# Charge pumped by one trap per row activation

**Problem.** A DRAM row is opened for a time $t_\text{on}$, closed for a time $t_\text{off}$, and this cycle repeats. A single electron trap lies between the row's access transistor and the storage node of a neighbouring cell, the victim. The trap captures an electron with time constant $\tau_c$ while the row is open and emits it with time constant $\tau_e$ while the row is closed. With

$$a=e^{-t_\text{on}/\tau_c},\qquad b=e^{-t_\text{off}/\tau_e},$$

show that in the periodic steady state the trap transfers on average

$$\boxed{\;\nu=\frac{(1-a)(1-b)}{1-ab}\;}$$

electrons per activation to the victim. Confirm the result by a second route, find its limits, include the start from an empty trap, and evaluate the disturbance for a row held open for 7.8 µs in each cycle.

## Premises and conventions

1. The trap holds either no electron or one electron.
2. While the row is open, an empty trap captures an electron from the transistor's channel with probability $dt/\tau_c$ in each short time $dt$. A filled trap does not emit.
3. While the row is closed, a filled trap emits its electron with probability $dt/\tau_e$ in each $dt$. An empty trap does not capture.
4. The probabilities in 2 and 3 depend on the present state of the trap and not on its earlier history. The time constants are positive, finite and the same in every cycle.
5. Switching between the open and the closed state takes no time.
6. Every emitted electron is collected by the victim's storage node, without delay.

A cycle begins when the row opens, and it contains one open interval followed by one closed interval. Both intervals have positive, finite length, so $0<a<1$ and $0<b<1$. The elementary charge $e$ is positive, hence $\nu$ transferred electrons carry the charge $-e\nu$.

The symbol $P(t)$ denotes the probability that the trap is filled. Its value at the start of the open interval is $x$, and its value at the end of the open interval is $y$.

## Part (a): occupancy within one cycle

**Open interval.** Let $t$ run from the moment of opening. The trap becomes filled during $dt$ if it is empty, which has probability $1-P$, and then captures, which has probability $dt/\tau_c$. By premise 2 no process empties it. Therefore

$$\frac{dP}{dt}=\frac{1-P}{\tau_c}.$$

The probability $1-P$ of an empty trap thus obeys $d(1-P)/dt=-(1-P)/\tau_c$. With $P(0)=x$ the solution is

$$1-P(t)=(1-x)\,e^{-t/\tau_c}.$$

At $t=t_\text{on}$ this gives

$$y=1-(1-x)\,a. \tag{1}$$

**Closed interval.** Let $t'$ run from the moment of closing. By premise 3 the trap can lose its electron but cannot gain one, so

$$\frac{dP}{dt'}=-\frac{P}{\tau_e},\qquad P(t')=y\,e^{-t'/\tau_e}.$$

At $t'=t_\text{off}$ the occupancy is

$$x'=b\,y, \tag{2}$$

where $x'$ is the starting value for the next cycle.

Equations (1) and (2) also identify the two probabilities that govern a cycle. A trap that is empty at opening captures before closing with probability $1-a$. A trap that is filled at closing emits before the next opening with probability $1-b$.

## Part (b): the periodic steady state

Number the cycles $n=0,1,2,\dots$ and let $x_n$ be the occupancy at the start of cycle $n$. Inserting (1) into (2) gives the map

$$x_{n+1}=b(1-a)+ab\,x_n. \tag{3}$$

In the periodic steady state every cycle starts with the same occupancy, $x_{n+1}=x_n=x_*$. Then $x_*(1-ab)=b(1-a)$, and since $ab<1$ the division is allowed:

$$x_*=\frac{b(1-a)}{1-ab}. \tag{4}$$

Because $x_*=b\,y_*$ by (2), the occupancy at the end of the open interval is

$$y_*=\frac{1-a}{1-ab}. \tag{5}$$

The trap reaches this state from any initial occupancy. Subtracting $x_*=b(1-a)+ab\,x_*$ from (3) gives

$$x_{n+1}-x_*=ab\,(x_n-x_*),\qquad\text{so}\qquad x_n-x_*=(ab)^n(x_0-x_*). \tag{6}$$

Since $0<ab<1$, the deviation tends to zero as $n$ grows.

## Part (c): electrons transferred per activation

The expected number of captures during $dt$ is $(1-P)\,dt/\tau_c$. Integration over the open interval gives

$$\nu_\text{cap}=\int_0^{t_\text{on}}\frac{(1-x_*)\,e^{-t/\tau_c}}{\tau_c}\,dt=(1-x_*)(1-a).$$

From (4),

$$1-x_*=\frac{1-ab-b+ab}{1-ab}=\frac{1-b}{1-ab},$$

and hence

$$\nu_\text{cap}=\frac{(1-a)(1-b)}{1-ab}.$$

The expected number of emissions follows in the same way from the closed interval:

$$\nu_\text{em}=\int_0^{t_\text{off}}\frac{y_*\,e^{-t'/\tau_e}}{\tau_e}\,dt'=y_*(1-b)=\frac{(1-a)(1-b)}{1-ab}.$$

The two numbers agree, as they must when the mean occupancy returns to its value after each cycle. By premise 6 every emission delivers one electron to the victim, so $\nu=\nu_\text{em}$, which is the boxed result. The mean charge delivered per activation is

$$\Delta Q=-e\,\nu=-e\,\frac{(1-a)(1-b)}{1-ab}. \tag{7}$$

A filled trap cannot capture again during the closed interval, so a cycle contains at most one emission. The number $\nu$ is therefore also the probability that a given activation in the steady state transfers an electron.

**Symmetric form.** Put $u=t_\text{on}/\tau_c$ and $v=t_\text{off}/\tau_e$. The identity $1-e^{-w}=2e^{-w/2}\sinh(w/2)$, applied with $w=u$, $w=v$ and $w=u+v$, gives

$$\nu=\frac{2\sinh(u/2)\,\sinh(v/2)}{\sinh\big((u+v)/2\big)}, \tag{8}$$

because the exponential prefactors cancel. Exchanging $u$ and $v$ leaves $\nu$ unchanged: capture and emission enter the result on an equal footing.

## Part (d): confirmation by counting cycles between transfers

This route uses no occupancy. Suppose the trap captures an electron in cycle $k$, so that it is filled when the row closes.

*Waiting for emission.* Each closed interval, beginning with that of cycle $k$, releases the electron with probability $1-b$. By premise 4 the trials are independent. The number $K$ of closed intervals needed, including the successful one, has the distribution $(1-b)\,b^{K-1}$ for $K=1,2,\dots$ Its mean follows from differentiating the geometric series $\sum_{K\ge0}b^K=1/(1-b)$:

$$\langle K\rangle=(1-b)\sum_{K=1}^{\infty}K\,b^{K-1}=(1-b)\,\frac{1}{(1-b)^2}=\frac{1}{1-b}.$$

The emission takes place in cycle $k+K-1$.

*Waiting for capture.* The first open interval after the emission belongs to cycle $k+K$. Each open interval fills the empty trap with probability $1-a$. The number $L$ of open intervals needed has, by the same calculation, the mean $\langle L\rangle=1/(1-a)$. The next capture takes place in cycle $k+K+L-1$.

Successive captures are thus $D=K+L-1$ cycles apart, with mean

$$\langle D\rangle=\frac{1}{1-a}+\frac{1}{1-b}-1. \tag{9}$$

Over the common denominator the numerator is

$$(1-b)+(1-a)-(1-a)(1-b)=1-ab,$$

so

$$\langle D\rangle=\frac{1-ab}{(1-a)(1-b)}.$$

The distances $D$ are independent, identically distributed and positive, and their mean is finite. Under these conditions the elementary renewal theorem states that the long-run number of captures per cycle is $1/\langle D\rangle$. Each capture is followed by one emission before the next capture, so the number of transfers per cycle has the same limit. This equals $\nu$ and confirms part (c).

The term $-1$ in (9) arises because an emission and the capture before it can share one cycle.

## Part (e): bounds and limits

**Upper bounds.** Since $ab<b$, the factor $(1-b)/(1-ab)$ is smaller than 1, and hence $\nu<1-a$. Likewise $ab<a$ gives $\nu<1-b$. The transfer per activation is smaller than each of the two single-interval probabilities.

**Dependence on the open time.** Differentiating at fixed $b$, with $da/du=-a$, gives

$$\frac{\partial\nu}{\partial u}=\frac{a\,(1-b)^2}{(1-ab)^2}>0. \tag{10}$$

A longer open time raises the charge per activation.

**Long open time.** For $t_\text{on}/\tau_c\to\infty$ at fixed $b$, $a\to0$ and

$$\nu\to1-b=1-e^{-t_\text{off}/\tau_e}. \tag{11}$$

The trap is then filled at every closing, and the closed interval alone sets the transfer. By (10) this limit is approached from below.

**Short cycle.** Replace $u$ and $v$ by $zu$ and $zv$ and let $z\to0$. From $1-e^{-zw}=zw+O(z^2)$,

$$\lim_{z\to0}\frac{\nu(zu,zv)}{z}=\frac{uv}{u+v}. \tag{12}$$

To leading order in short intervals, therefore, $1/\nu$ is the sum $\tau_c/t_\text{on}+\tau_e/t_\text{off}$.

## Part (f): total transfer from an initially empty trap

Let the trap be empty at the first opening, $x_0=0$, and write $r=ab$. Equation (6) becomes $x_n=x_*(1-r^n)$. By (1), and with $y_*=1-a+a\,x_*$,

$$y_n=1-a+a\,x_n=y_*-a\,x_*\,r^n.$$

Since $x_*=b\,y_*$, this is $y_n=y_*(1-r^{n+1})$. The mean number of electrons emitted in cycle $n$ is

$$\nu_n=(1-b)\,y_n=\nu\,(1-r^{n+1}).$$

Summing the geometric series over $N$ complete cycles, $n=0,\dots,N-1$, gives

$$M_N=\nu\left[N-\frac{r\,(1-r^N)}{1-r}\right]. \tag{13}$$

The second term is the start-up deficit. It stays below $\nu r/(1-r)$ for every $N$, while the first term grows in proportion to $N$. Hence $M_N/N\to\nu$.

For a storage node of constant capacitance $C_s$ whose other plate is held at fixed potential, the mean voltage change is

$$\Delta V=-\frac{e\,M_N}{C_s}. \tag{14}$$

This uses two further premises: no other current reaches the node, and the changing node voltage alters neither the time constants nor the collection of electrons.

## Numerical illustration: a row held open for a long time

The row is open for 7.8 µs and closed for 30 ns in each cycle. The cycles fill a refresh window of 64 ms, during which the victim is not refreshed. The model trap has the assumed time constants $\tau_c$ = 2 µs and $\tau_e$ = 100 ns, and the storage capacitance is assumed to be 10 fF. The trap is empty at the first opening.

**Exponentials.** The definitions give $a$ = 0.0202 and $b$ = 0.741.

**Occupancy.** By (5) the trap is filled at closing with probability $y_*$ = 0.9947. By (4) it is still filled at the next opening with probability $x_*$ = 0.7369.

**Transfer per activation.** The difference of these occupancies is the boxed result:

$\nu$ = 0.2578 electrons per activation.

The corresponding charge has the magnitude $e\nu$ = 4.13 × 10⁻²⁰ C. On average one electron is transferred every 3.88 activations. The long-open limit (11) is 0.2592 electrons, and the calculated value lies below it, as (10) requires.

The plot below shows $\nu$ against the open time $t_\text{on}$, together with the two upper bounds of part (e), for a closed time of 30 ns and the assumed time constants $\tau_c$ = 2 µs and $\tau_e$ = 100 ns. For short open times $\nu$ follows the capture probability $1-a$, and for long ones it levels off at the emission probability $1-b$. The marked open time of 7.8 µs lies on the plateau, where holding the row open still longer hardly raises the transfer per activation.

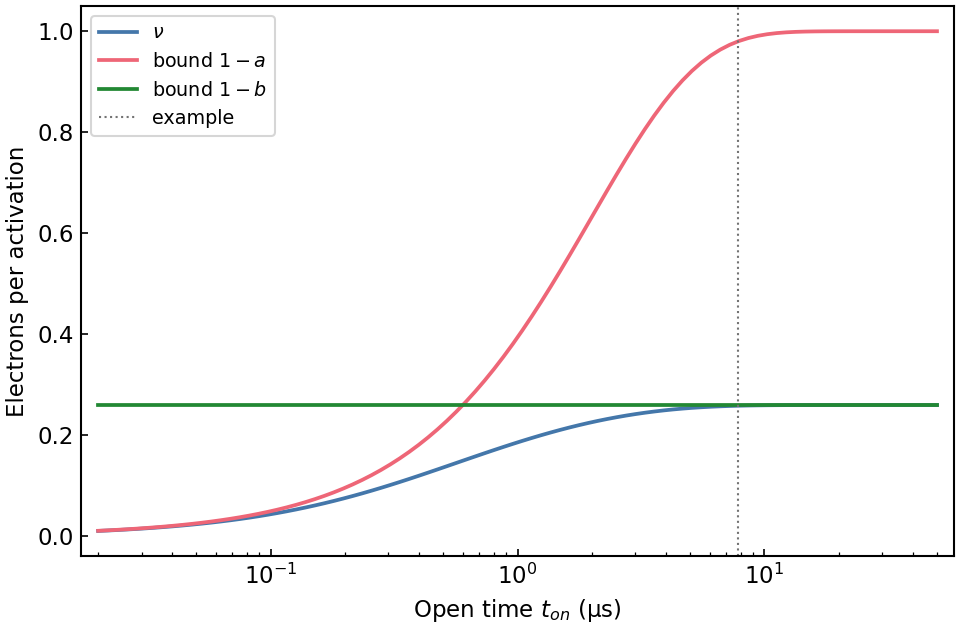

**Sum over the window.** The window holds $N$ = 8173 complete cycles. Equation (13) gives $M_N$ = 2107 electrons, with a start-up deficit of 0.0039 electrons.

**Voltage change.** By (14) the mean potential of the victim's storage node falls by 33.8 mV over these cycles. A stored high level is lowered by this amount. The value belongs to the model with one trap and the assumed parameters.